# Stokes–Einstein violation from lognormal dynamic heterogeneity

## Problem

A liquid at temperature $T$ contains fast and slow groups of atoms. Its viscosity $\eta$ follows the mean local relaxation time, and its self-diffusion coefficient $D$ follows the mean local rate. Find the factor $K$ by which $D\eta/T$ exceeds the value for a homogeneous liquid. Evaluate $K$ for a lognormal distribution of local times, and apply the result to a model liquid of composition Ge$_{15}$Sb$_{85}$.

## Premises and conventions

**P1. Groups.** Each group of atoms has a local relaxation time $\tau>0$ and keeps it. The fraction of atoms with a time between $\tau$ and $\tau+d\tau$ is $p(\tau)\,d\tau$. All atoms take up the same volume, so $p$ is also the distribution by volume. Averages are

$$\langle f\rangle=\int_0^\infty f(\tau)\,p(\tau)\,d\tau ,\qquad \int_0^\infty p(\tau)\,d\tau=1 ,$$

and both $\langle\tau\rangle$ and $\langle 1/\tau\rangle$ are finite.

**P2. Stress.** The response to shear is linear. A small shear strain $\gamma_0$ applied suddenly at $t=0$ gives every group the stress $G_\infty\gamma_0$, which then decays as $e^{-t/\tau}$. The macroscopic stress is the volume average of the local stresses.

**P3. Jumps.** An atom in a group with time $\tau$ jumps at the mean rate $1/\tau$. All jumps have length $a$. Their directions are isotropic, independent of one another and independent of the number of jumps.

**P4. Reference.** $G_\infty$ and $a$ are the same in all groups. The homogeneous reference liquid has the same $T$, $G_\infty$ and $a$, but a single relaxation time $\tau_0$. It obeys the Stokes–Einstein relation with the stick boundary condition and hydrodynamic radius $R$:

$$D_0\,\eta_0=\frac{k_BT}{6\pi R}.$$

## Solution

### (a) Viscosity from the local times (3 points)

By P2, the stress after the strain step is $\gamma_0G(t)$, with the relaxation modulus

$$G(t)=G_\infty\int_0^\infty p(\tau)\,e^{-t/\tau}\,d\tau .$$

In steady shear at the rate $\dot\gamma$, the strain added between $t'$ and $t'+dt'$ is $\dot\gamma\,dt'$. Linearity allows the stresses from all earlier increments to be added:

$$\sigma=\int_{-\infty}^{t}G(t-t')\,\dot\gamma\,dt'=\dot\gamma\int_0^\infty G(u)\,du ,\qquad u=t-t'.$$

Since $\eta=\sigma/\dot\gamma$, the viscosity is the time integral of $G$. The integrand is non-negative, so the order of integration may be exchanged:

$$\eta=G_\infty\int_0^\infty p(\tau)\left[\int_0^\infty e^{-u/\tau}\,du\right]d\tau .$$

The inner integral equals $\tau$. Therefore

$$\boxed{\eta=G_\infty\langle\tau\rangle}$$

### (b) Diffusion from the local rates (3 points)

After $N$ jumps with unit direction vectors $\mathbf u_i$, the displacement is $\mathbf r=a\sum_i\mathbf u_i$. Its square is

$$r^2=a^2\sum_{i=1}^{N}\mathbf u_i\cdot\mathbf u_i+a^2\sum_{i\ne j}\mathbf u_i\cdot\mathbf u_j .$$

The first sum is $N$. Each term of the second sum averages to zero, because the directions are independent and isotropic. The mean square displacement after $N$ jumps is thus $a^2N$.

In a group with time $\tau$, the mean number of jumps during $t$ is $t/\tau$, so its mean square displacement is $a^2t/\tau$. Averaging over all atoms gives

$$\overline{r^2}=a^2t\,\langle 1/\tau\rangle .$$

The self-diffusion coefficient of the whole population is defined by $\overline{r^2}=6Dt$. Hence

$$\boxed{D=\frac{a^2}{6}\left\langle\frac1\tau\right\rangle}$$

### (c) The enhancement factor (3 points)

Multiplying the results of (a) and (b) and dividing by $T$ gives

$$\frac{D\eta}{T}=\frac{G_\infty a^2}{6T}\,\langle\tau\rangle\left\langle\frac1\tau\right\rangle .$$

In the reference liquid $\langle\tau\rangle=\tau_0$ and $\langle1/\tau\rangle=1/\tau_0$. Their product is 1, whatever the value of $\tau_0$:

$$\frac{D_0\eta_0}{T}=\frac{G_\infty a^2}{6T}.$$

The ratio of the two expressions is

$$\boxed{K=\frac{D\eta/T}{D_0\eta_0/T}=\langle\tau\rangle\left\langle\frac1\tau\right\rangle}$$

The same factor compares two effective times. A homogeneous liquid with the viscosity $\eta$ needs the time $\tau_\eta=\langle\tau\rangle$. One with the diffusion coefficient $D$ needs the time $\tau_D=1/\langle1/\tau\rangle$. Thus $K=\tau_\eta/\tau_D$.

P4 also links the parameters of the reference liquid. Equating $G_\infty a^2/6$ with $k_BT/(6\pi R)$ gives

$$G_\infty=\frac{k_BT}{\pi Ra^2}.$$

The heterogeneous liquid therefore satisfies

$$D=K\,\frac{k_BT}{6\pi\eta R}=K\,D_{SE},$$

where $D_{SE}$ is the coefficient that the Stokes–Einstein relation assigns to the viscosity $\eta$. If the relation is instead used to infer a radius from $D$ and $\eta$, the result is

$$R_{app}=\frac{k_BT}{6\pi D\eta}=\frac RK .$$

### (d) Proof that the factor is at least 1 (3 points)

Take two independent times $\tau$ and $\tau'$, each distributed according to $p$. Independence gives

$$\left\langle\frac{\tau}{\tau'}\right\rangle=\left\langle\frac{\tau'}{\tau}\right\rangle=\langle\tau\rangle\left\langle\frac1\tau\right\rangle=K .$$

Half the sum of the two ratios therefore also has the mean $K$. Subtracting 1 and using

$$\frac{\tau}{\tau'}+\frac{\tau'}{\tau}-2=\frac{(\tau-\tau')^2}{\tau\tau'}$$

leads to

$$K-1=\frac12\int_0^\infty\!\!\int_0^\infty p(\tau)\,p(\tau')\,\frac{(\tau-\tau')^2}{\tau\tau'}\,d\tau\,d\tau'\;\ge 0 .$$

The integrand is nowhere negative, which proves $K\ge1$. Equality requires $\tau=\tau'$ with probability 1, which means a single relaxation time. Any spread of local times raises $D\eta/T$ under the stated premises.

### (e) Lognormal distribution (4 points)

Let $\tau_m$ be the median time and define $x=\ln(\tau/\tau_m)$. For a lognormal distribution, $x$ is Gaussian with mean zero and variance $s^2$:

$$p(\tau)\,d\tau=g(x)\,dx,\qquad g(x)=\frac{1}{s\sqrt{2\pi}}\,e^{-x^2/(2s^2)} .$$

The logarithm of the local rate is $\ln(1/\tau)=-\ln\tau$. It has the same variance, so $s$ describes the spread of the rates as well as that of the times.

Both required averages are of the form $\langle e^{kx}\rangle$, with $k=1$ for the time and $k=-1$ for the rate. Completing the square in the exponent gives

$$kx-\frac{x^2}{2s^2}=-\frac{(x-ks^2)^2}{2s^2}+\frac{k^2s^2}{2}.$$

The first term on the right belongs to a normalised Gaussian centred at $ks^2$, whose integral is 1. The second term does not depend on $x$. Thus

$$\langle e^{kx}\rangle=e^{k^2s^2/2},$$

and the two averages are

$$\langle\tau\rangle=\tau_m e^{s^2/2},\qquad \left\langle\frac1\tau\right\rangle=\frac{e^{s^2/2}}{\tau_m}.$$

Their product no longer contains the median:

$$\boxed{K=e^{s^2}}$$

For $s\to0$ this returns the homogeneous value $K=1$. Solved for the width, it reads $s=\sqrt{\ln K}$.

### (f) Which atoms determine each quantity (3 points)

The share of the viscosity that comes from the interval $dx$ is $e^xg(x)\,dx/\langle e^x\rangle$. By the completed square with $k=1$, this share is a Gaussian of variance $s^2$ centred at $x=s^2$. Half of the viscosity therefore comes from atoms with $x>s^2$. The fraction of atoms in this range is

$$\phi=\int_{s^2}^\infty g(x)\,dx=\frac12\,\mathrm{erfc}\!\left(\frac{s}{\sqrt2}\right).$$

With $k=-1$, the share of the diffusion coefficient is a Gaussian centred at $x=-s^2$. Half of $D$ comes from atoms with $x<-s^2$, and by the symmetry of $g$ their fraction is again $\phi$.

For $s>0$ these two sets of atoms have no member in common. Their boundary times, $\tau_me^{s^2}$ and $\tau_me^{-s^2}$, differ by the factor $e^{2s^2}=K^2$. The slow atoms weigh most in $\eta$ and the fast atoms weigh most in $D$, which is the origin of the violation in this model.

### (g) Why the variance alone does not fix the factor (3 points)

Consider a liquid in which half of the atoms have $x=s$ and the other half have $x=-s$. The mean of $x$ is zero and its variance is $s^2$, as in (e). Here

$$\langle e^x\rangle=\langle e^{-x}\rangle=\cosh s,\qquad K_2=\cosh^2 s .$$

To compare this with the lognormal result, expand both square roots:

$$\cosh s=\sum_{n=0}^\infty\frac{s^{2n}}{(2n)!},\qquad e^{s^2/2}=\sum_{n=0}^\infty\frac{s^{2n}}{2^n\,n!}.$$

For $n\ge1$, $(2n)!=n!\,(n+1)(n+2)\cdots(2n)$. The last $n$ factors are each at least 2, so $(2n)!\ge2^n\,n!$, with strict inequality for $n\ge2$. It follows that $K_2<e^{s^2}$ for $s>0$.

The expansions of the two factors are

$$e^{s^2}=1+s^2+\frac{s^4}{2}+\dots,\qquad \cosh^2s=1+s^2+\frac{s^4}{3}+\dots$$

They agree through the order $s^2$ and differ from the order $s^4$ onward. The result $K=e^{s^2}$ thus rests on the Gaussian form of $\ln\tau$ as well as on its variance.

Part (g) is illustrated by the plot of the enhancement factor against $s$, on a logarithmic vertical axis, for the lognormal liquid and for the liquid with two equally populated times. The curves nearly coincide at small $s$ and separate as the spread grows. At $s=2$ the lognormal factor is 54.6, while the two-time factor is only 14.2.

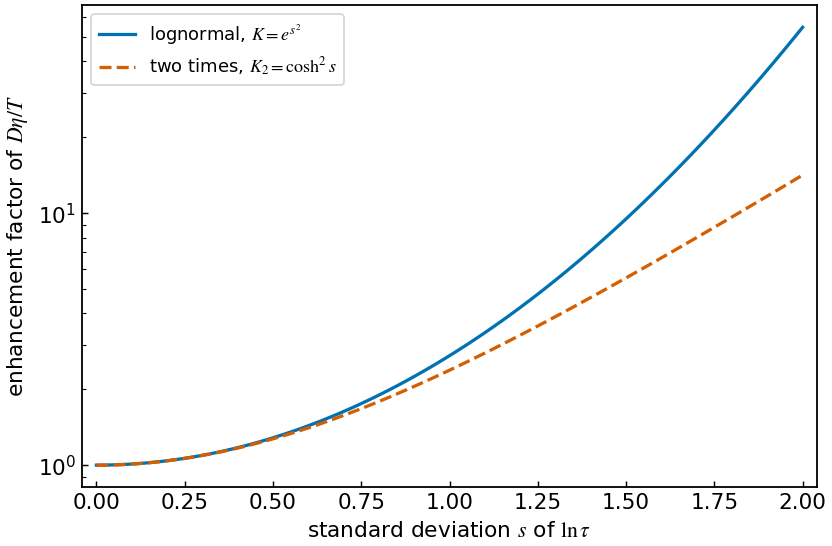

### (h) Numerical illustration: a model Ge$_{15}$Sb$_{85}$ liquid (4 points)

The temperature is 500 K. The following parameters are assumed, so the results belong to the model and are not measured properties of Ge$_{15}$Sb$_{85}$:

| Assumed parameter | Value |
|---|---|
| standard deviation $s$ of $\ln\tau$ | 1.5 |
| median time $\tau_m$ | 1 ns |
| jump length $a$ | 0.1 nm |
| hydrodynamic radius $R$ | 0.15 nm |

**Width.** Local rates one standard deviation above and below the median differ by the factor $e^{2s}$ = 20.1.

**Enhancement.** From (e), $K=e^{s^2}$ = 9.49. The two-time liquid of (g), with half of the atoms at each time and the same $s$, would have $K_2=\cosh^2s$ = 5.53.

**Effective times.** The viscosity corresponds to $\tau_\eta=\tau_me^{s^2/2}$ = 3.08 ns. The diffusion coefficient corresponds to $\tau_D=\tau_me^{-s^2/2}$ = 0.325 ns.

**Viscosity.** The link found in (c) gives $G_\infty=k_BT/(\pi Ra^2)$ = 1.46 × 10⁹ Pa. Hence $\eta=G_\infty\tau_\eta$ = 4.51 Pa s.

**Diffusion.** From (b), $D=a^2/(6\tau_D)$ = 5.13 × 10⁻¹² m²/s. The Stokes–Einstein relation, applied to the same viscosity, gives $D_{SE}=k_BT/(6\pi\eta R)$ = 5.41 × 10⁻¹³ m²/s. The ratio $D/D_{SE}$ is 9.49, equal to $K$.

**Apparent radius.** Inserting $D$ and $\eta$ into the Stokes–Einstein relation would yield $R_{app}=R/K$ = 0.0158 nm in place of the assumed 0.15 nm.

**Atoms involved.** A fraction $\phi$ = 0.0668 of the atoms, the slowest ones, supplies half of the viscosity. An equal fraction, the fastest ones, supplies half of the diffusion coefficient.

**Time to cover a distance.** The root mean square displacement of the population reaches $L$ = 5 nm after $t_L=L^2/(6D)$ = 812 ns. An estimate from the viscosity through $D_{SE}$ would give 7700 ns, which is too long by the factor $K$.

**Final result:** under P1 to P4 with Gaussian $\ln\tau$, $D\eta/T$ is enhanced by $K=e^{s^2}$, which is 9.49 for the model liquid.